The four thin lines fan out from the origin, and their labels shrink from 8 nm at the top to 3.5 nm at the bottom. Which label would belong to the horizontal axis itself? That is the shallowest depth an X-ray field can have in silicon below the critical angle, and two heights at the right-hand end of the fan are enough to find it.

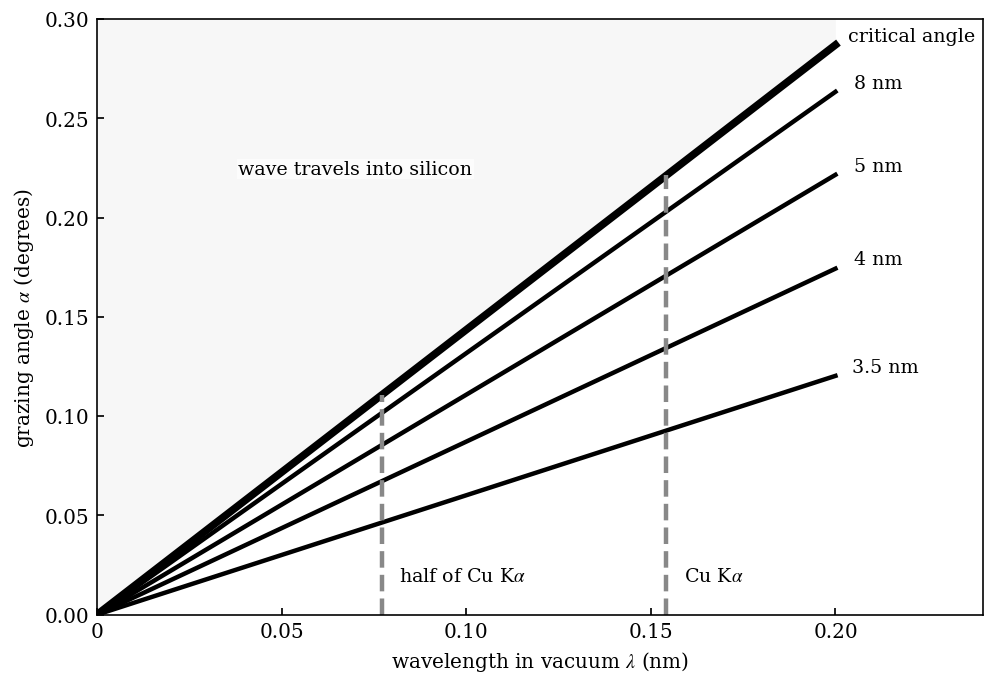

Below the thick line the beam is totally reflected, and only an evanescent field remains under the surface. Each thin line joins the wavelengths $\lambda$ and grazing angles $\alpha$ for which the intensity of this field falls by a factor $e$ over the labelled depth $\Lambda$. The lines are calculated for a flat, non-absorbing wafer whose electrons respond as if free.

**The relation.** The field decays because it must vary along the surface faster than a free wave in silicon can. With angles in radians and $\alpha_c$ the critical angle, this gives

$$
\Lambda=\frac{\lambda}{4\pi\sqrt{\alpha_c^2-\alpha^2}} .
$$

Let $\Lambda_0$ be the limit for $\alpha\to0$. Dividing the two depths at the same wavelength removes $\lambda$:

$$
\Lambda_0=\Lambda\sqrt{1-\left(\frac{\alpha}{\alpha_c}\right)^2}.
$$

Only a ratio of heights is left, so degrees will do.

**The reading.** At $\lambda=0.20$ nm the thick line ends at $0.287^\circ$ and the lowest thin line at $0.120^\circ$, each to about $\pm0.002^\circ$. Hence

$$
\Lambda_0=3.5\ \text{nm}\times\sqrt{1-\left(\frac{0.120}{0.287}\right)^2}=3.18\ \text{nm}.
$$

**The uncertainty.** The two readings are uncertain by 1.7% and 0.7%, so their ratio is uncertain by 1.8%. The square root passes this on multiplied by

$$
\frac{\alpha^2}{\alpha_c^2-\alpha^2}=0.21 ,
$$

which leaves 0.4%, or $\pm0.01$ nm. The 8 nm line, read equally well, has a factor of about 5 and gives $3.2\pm0.2$ nm. The line whose height has the largest percentage error therefore gives the best depth, because it lies farthest from the critical angle.

In real silicon the inner electrons respond a little more strongly than free ones at the Cu K$\alpha$ wavelength. That lowers $\Lambda_0$ to about 3.15 nm, a shift larger than the reading error. The limit is also a length only: the field's strength at the surface vanishes as $\alpha\to0$.

**The scaling.** Now repeat the estimate with the 5 nm line, once on each dashed line. Both heights halve from right to left, so their ratio stays the same. You should recover 3.18 nm within about 0.07 nm on the right and 0.14 nm on the left, where the same reading error weighs twice as much. Straight lines through the origin mean that $\Lambda_0$ doesn't depend on wavelength in this model. What sets it is the electron density $N$:

$$
\Lambda_0\propto\frac{1}{\sqrt N},\qquad \alpha_c\propto\lambda\sqrt N .
$$

**A new case: diamond.** Its cubic cell has an edge of 0.3567 nm and holds eight atoms with six electrons each, so $N=1058\ \text{nm}^{-3}$, against $699\ \text{nm}^{-3}$ for silicon. Carbon is the lighter atom, but its tight packing wins. The square root of the density ratio is 1.23, and

$$
\Lambda_0=\frac{3.18\ \text{nm}}{1.23}=2.59\ \text{nm}.
$$

Suppose you want a depth of 3.5 nm in diamond with Cu K$\alpha$ radiation. The angle must be

$$
\sqrt{1-\left(\frac{2.59}{3.5}\right)^2}=0.67
$$

of diamond's critical angle, which is itself 1.23 times that of silicon. Read silicon's critical angle at the top of the right dashed line, multiply it by $0.67\times1.23=0.82$, and mark the result on the same dashed line. The two thin lines on either side of your mark bracket the depth that this beam would reach in silicon.